# Barrier width for the level-spacing test

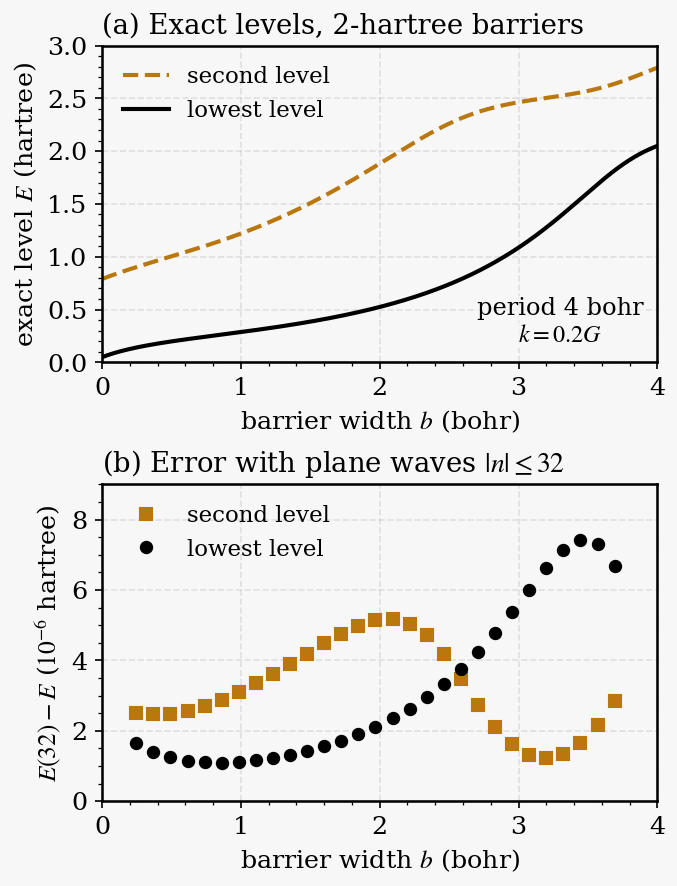

Dear Ingrid,

For your test of the spacing between the two lowest levels, use a barrier width of about 2.55 bohr. There, the error from the limited plane-wave basis almost cancels in the difference.

You can find this width in either panel. In (b), it is where the squares and circles cross. In (a), which comes from exact solutions with no plane waves at all, it is where the two curves are farthest apart vertically. At the widest separation, the curves have equal slopes, and the slope $dE/db$ largely sets the basis error.

Both quantities depend on how much electron density sits at the barrier edges. Widening the barrier raises the potential exactly there, and the sudden steps there are also what the missing short waves fail to describe. For our one-electron model with 2-hartree square barriers repeating every 4 bohr, keeping waves up to $|n|=N$ gives, to leading order,

$$E(N)-E\approx\frac{0.219}{(N+\frac12)^3}\,\frac{dE}{db},$$

with energies in hartree and $b$ in bohr. At $N=32$ the prefactor is $6.4\times10^{-6}$ bohr.

You can check it on the black curve in (a). Between $b=3.2$ and 3.6 bohr it climbs by about 0.45 hartree, a slope of 1.1 hartree/bohr. That predicts an error of about $7\times10^{-6}$ hartree; compare the black circles over the same widths. At the plotted widths, interference between the two edges drops out to leading order; at 2.55 bohr, between two points, it shifts each error by a few per cent at most.

The choice has a second benefit: where the spacing is at its maximum, a small mistake in the barrier width hardly changes it either.

If you later need the levels themselves, the cancellation won't help. Each is still too high by the amount you read at the crossing in (b). Doubling $N$ should cut that roughly eightfold.

Best wishes,
Tomasi